# Appendix A. The singlet–triplet splitting of a two-orbital configuration

## A.1 Premises and notation

Two electrons occupy the real, orthonormal spatial orbitals $a$ and $b$, one electron in each. The same two orbitals serve for every state. In atomic units the Hamiltonian is

$$
\hat H=\hat h(1)+\hat h(2)+\frac{1}{r_{12}} .
$$

The operator $\hat h$ is spin-free. It contains the kinetic energy, the nuclear attraction, and the Coulomb and exchange fields of a frozen closed-shell core orthogonal to $a$ and $b$. The constant energy of core and nuclei is dropped.

With $|pq|=[p(1)q(2)-q(1)p(2)]/\sqrt2$ for spin orbitals $p$ and $q$, the configuration has four determinants:

$$
D_+=|a\alpha\,b\alpha|,\quad D_1=|a\alpha\,b\beta|,\quad D_2=|a\beta\,b\alpha|,\quad D_-=|a\beta\,b\beta| .
$$

Their spin projections are $M_S=1,0,0,-1$. All energies below are expectation values of $\hat H$ within the space they span.

Two-electron integrals are written in chemists' notation,

$$
(ij|kl)=\iint i(1)\,j(1)\,\frac{1}{r_{12}}\,k(2)\,l(2)\,d1\,d2 ,
$$

with a sum over spin implied for spin orbitals. Define

$$
E_0=h_{aa}+h_{bb},\qquad J\equiv J_{ab}=(aa|bb),\qquad K\equiv K_{ab}=(ab|ba).
$$

Expanding the determinants $D=|pq|$ and $D'=|p'q'|$ gives

$$
\langle D|r_{12}^{-1}|D'\rangle=(pp'|qq')-(pq'|qp') . \tag{A1}
$$

In terms of the Fourier transform $\tilde\rho$ of the product $\rho=ab$,

$$
K=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,|\tilde\rho(\mathbf k)|^2 .
$$

We take $\rho$ not to vanish identically, so $K>0$.

## A.2 The wrong attempt

**The following argument is wrong, and so is its result.**

**Line 1.** For parallel spins both terms of (A1) survive the spin sum, so $E(D_+)=E_0+J-K$.

**Line 2.** For antiparallel spins the exchange term contains $\langle\alpha|\beta\rangle=0$, so $E(D_1)=E_0+J$.

**Line 3.** Parallel spins make the triplet and antiparallel spins make the singlet, so $E_T=E(D_+)$ and $E_S=E(D_1)$.

**Line 4.** Subtraction gives

$$
E_S-E_T=K\qquad\textbf{(wrong)} .
$$

## A.3 The symptom

A singlet has $\langle\hat S^2\rangle=0$, and the supposed singlet of line 3 fails this test. Write $\hat S^2=\hat S_-\hat S_++\hat S_z(\hat S_z+1)$. The raising operator turns either $D_1$ or $D_2$ into $D_+$, and $\hat S_-D_+=D_1+D_2$. Hence

$$
\hat S^2D_1=\hat S^2D_2=D_1+D_2,\qquad \langle D_1|\hat S^2|D_1\rangle=1 . \tag{A2}
$$

The value 1 lies halfway between the singlet eigenvalue 0 and the triplet eigenvalue 2.

The energies are inconsistent as well. Since $\hat H$ commutes with the spin operators, the three triplet components share one energy. The space spanned by $D_1$ and $D_2$ holds the singlet and the $M_S=0$ component of the triplet. Both determinants have the energy $E_0+J$, and the trace of $\hat H$ over this space is independent of the basis, so

$$
E_S+E_T=2(E_0+J) . \tag{A3}
$$

The two energies of line 3 add up to $2(E_0+J)-K$. They fall short of the trace by $K$.

## A.4 The faulty line

Lines 1 and 2 are correct expectation values. The first half of line 3 also holds, because two electrons with $M_S=1$ must have total spin 1. The fault is the second half, $E_S=E(D_1)$. Antiparallel spins fix $M_S=0$, which is compatible with total spin 0 and with total spin 1. By (A2), $D_1$ is not an eigenfunction of $\hat S^2$, and the singlet has to be built from both $D_1$ and $D_2$.

## A.5 The mended derivation

The determinants $D_1$ and $D_2$ differ in both spin orbitals, so the one-electron operators do not connect them. In (A1) the first term vanishes on summing over spin, and the second survives:

$$
\langle D_1|\hat H|D_2\rangle=0-(ab|ba)=-K .
$$

In the basis $(D_1,D_2)$ the two operators are therefore

$$
\mathbf H=\begin{pmatrix}E_0+J&-K\\-K&E_0+J\end{pmatrix},\qquad
\mathbf S^2=\begin{pmatrix}1&1\\1&1\end{pmatrix}.
$$

Their common eigenvectors are the difference and the sum of the determinants. With the first factor of each product belonging to electron 1,

$$
\Psi_S=\frac{D_1-D_2}{\sqrt2}=\frac{ab+ba}{\sqrt2}\,\frac{\alpha\beta-\beta\alpha}{\sqrt2},
$$

$$
\Psi_T=\frac{D_1+D_2}{\sqrt2}=\frac{ab-ba}{\sqrt2}\,\frac{\alpha\beta+\beta\alpha}{\sqrt2}.
$$

The eigenvalues of $\hat S^2$ are 0 and 2, respectively, and the energies are

$$
E_S=h_{aa}+h_{bb}+J+K,\qquad E_T=h_{aa}+h_{bb}+J-K .
$$

Thus, for orthonormal, singly occupied orbitals common to both states and a spin-free Hamiltonian,

$$
\boxed{E_S-E_T=2(ab|ba)} \tag{A4}
$$

which is twice $K$, with the triplet lower. These energies satisfy (A3), and $E_T$ equals $E(D_+)$, as the degeneracy of the triplet requires.

Inverting the transformation gives $D_1=(\Psi_S+\Psi_T)/\sqrt2$. The single determinant is an equal mixture of singlet and triplet, with

$$
E(D_1)=\tfrac12(E_S+E_T),\qquad \langle\hat S^2\rangle=\tfrac12(0+2)=1 .
$$

Line 4 thus measures the distance from the triplet to the midpoint of the two levels. The singlet energy follows from the same two determinant energies as $E_S=2E(D_1)-E(D_+)$.

## A.6 Size of the error for the π–π* states of an ethylene model

Model ethylene by two π electrons outside a frozen σ core, with the molecule in the $yz$ plane and the carbon centres at $z=\pm R/2$. Each centre carries one normalised $p_x$ Gaussian of exponent $\zeta$,

$$
\chi_i=2\sqrt\zeta\left(\frac{2\zeta}{\pi}\right)^{3/4}x\,e^{-\zeta|\mathbf r-\mathbf R_i|^2},\qquad i=1,2 .
$$

Completing the square gives $\chi_1\chi_2=s\chi_0^2$, where $\chi_0$ is the same function placed at the midpoint and $s=e^{-\zeta R^2/2}$ is the overlap. The orthonormal π and π* orbitals are

$$
a=\frac{\chi_1+\chi_2}{\sqrt{2(1+s)}},\qquad b=\frac{\chi_1-\chi_2}{\sqrt{2(1-s)}} .
$$

Let $\gamma(d)$ be the Coulomb repulsion of two densities of the form $\chi_0^2$ displaced by $d$ along $z$, and put $\gamma_0=\gamma(0)$ and $\gamma_R=\gamma(R)$. Since $\rho=(\chi_1^2-\chi_2^2)/(2\sqrt{1-s^2})$,

$$
K=\frac{\gamma_0-\gamma_R}{2(1-s^2)} . \tag{A5}
$$

The Fourier transform of $\chi_0^2$ is $(1-k_x^2/4\zeta)\,e^{-k^2/8\zeta}$. Insert $1/r_{12}=(2/\sqrt\pi)\int_0^\infty e^{-u^2r_{12}^2}\,du$, perform the Gaussian integral over $\mathbf k$, and substitute $t^2=u^2/(u^2+\zeta)$. The result is

$$
\gamma(d)=2\sqrt{\frac{\zeta}{\pi}}\int_0^1\left(1-t^2+\tfrac34t^4\right)e^{-\zeta d^2t^2}\,dt,\qquad
\gamma_0=2\sqrt{\frac{\zeta}{\pi}}\left(1-\tfrac13+\tfrac34\cdot\tfrac15\right) . \tag{A6}
$$

The factor 2 can be checked in the atomic basis. The spatial part of $\Psi_S$ is ionic, $(\chi_1\chi_1-\chi_2\chi_2)/\sqrt{2(1-s^2)}$, and that of $\Psi_T$ is covalent, $(\chi_2\chi_1-\chi_1\chi_2)/\sqrt{2(1-s^2)}$. With $(\chi_1\chi_2|\chi_1\chi_2)=s^2\gamma_0$, their repulsion energies are

$$
E_S-E_0=\gamma_0,\qquad E_T-E_0=\frac{\gamma_R-s^2\gamma_0}{1-s^2} . \tag{A7}
$$

The difference is $(\gamma_0-\gamma_R)/(1-s^2)$, which is twice (A5).

The table evaluates (A4)–(A6) for an assumed bond length of 1.35 Å and three assumed exponents, given in units of $a_0^{-2}$ with $a_0$ the Bohr radius. The energies belong to this model and are not properties of the real molecule.

| $\zeta$ | $s$ | $\gamma_0$ (eV) | $\gamma_R$ (eV) | Wrong splitting $K$ (eV) | Correct splitting $E_S-E_T$ (eV) |
|---|---|---|---|---|---|
| 0.2 | 0.522 | 11.21 | 8.15 | 2.10 | 4.21 |
| 0.3 | 0.377 | 13.73 | 8.85 | 2.85 | 5.69 |
| 0.4 | 0.272 | 15.86 | 9.24 | 3.57 | 7.15 |

For the middle exponent, (A7) puts the triplet 8.04 eV and the singlet 13.73 eV above $E_0$. The wrong attempt places the triplet correctly but puts the singlet at the midpoint, 10.89 eV, which is too low by 2.85 eV. Across the three exponents the error runs from 2.10 to 3.57 eV, and in each case it is half of the model's splitting.

How does the misplacement of the singlet depend on the exponent? The plot shows the singlet and triplet energies of (A7) and the single-determinant energy $E(D_1)$, all measured from $E_0$, against $\zeta$ at the fixed bond length of 1.35 Å. As the orbitals contract, the two levels rise and move apart, while $E(D_1)$ stays midway between them, so its distance $K$ below the true singlet grows with $\zeta$.

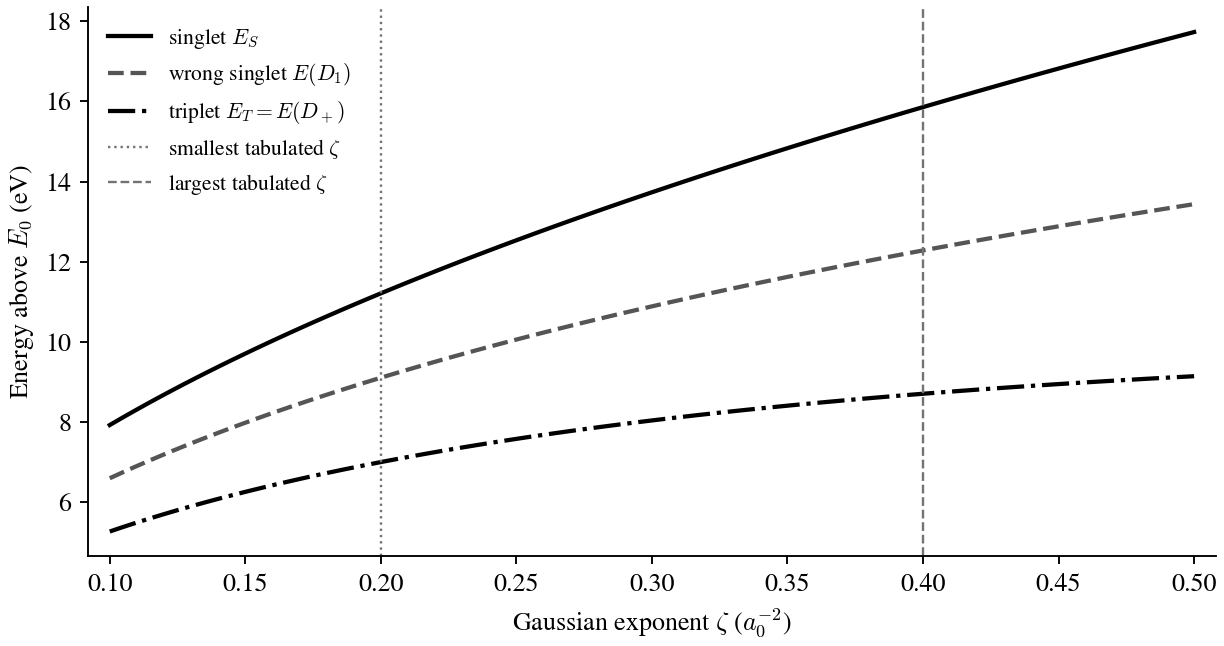

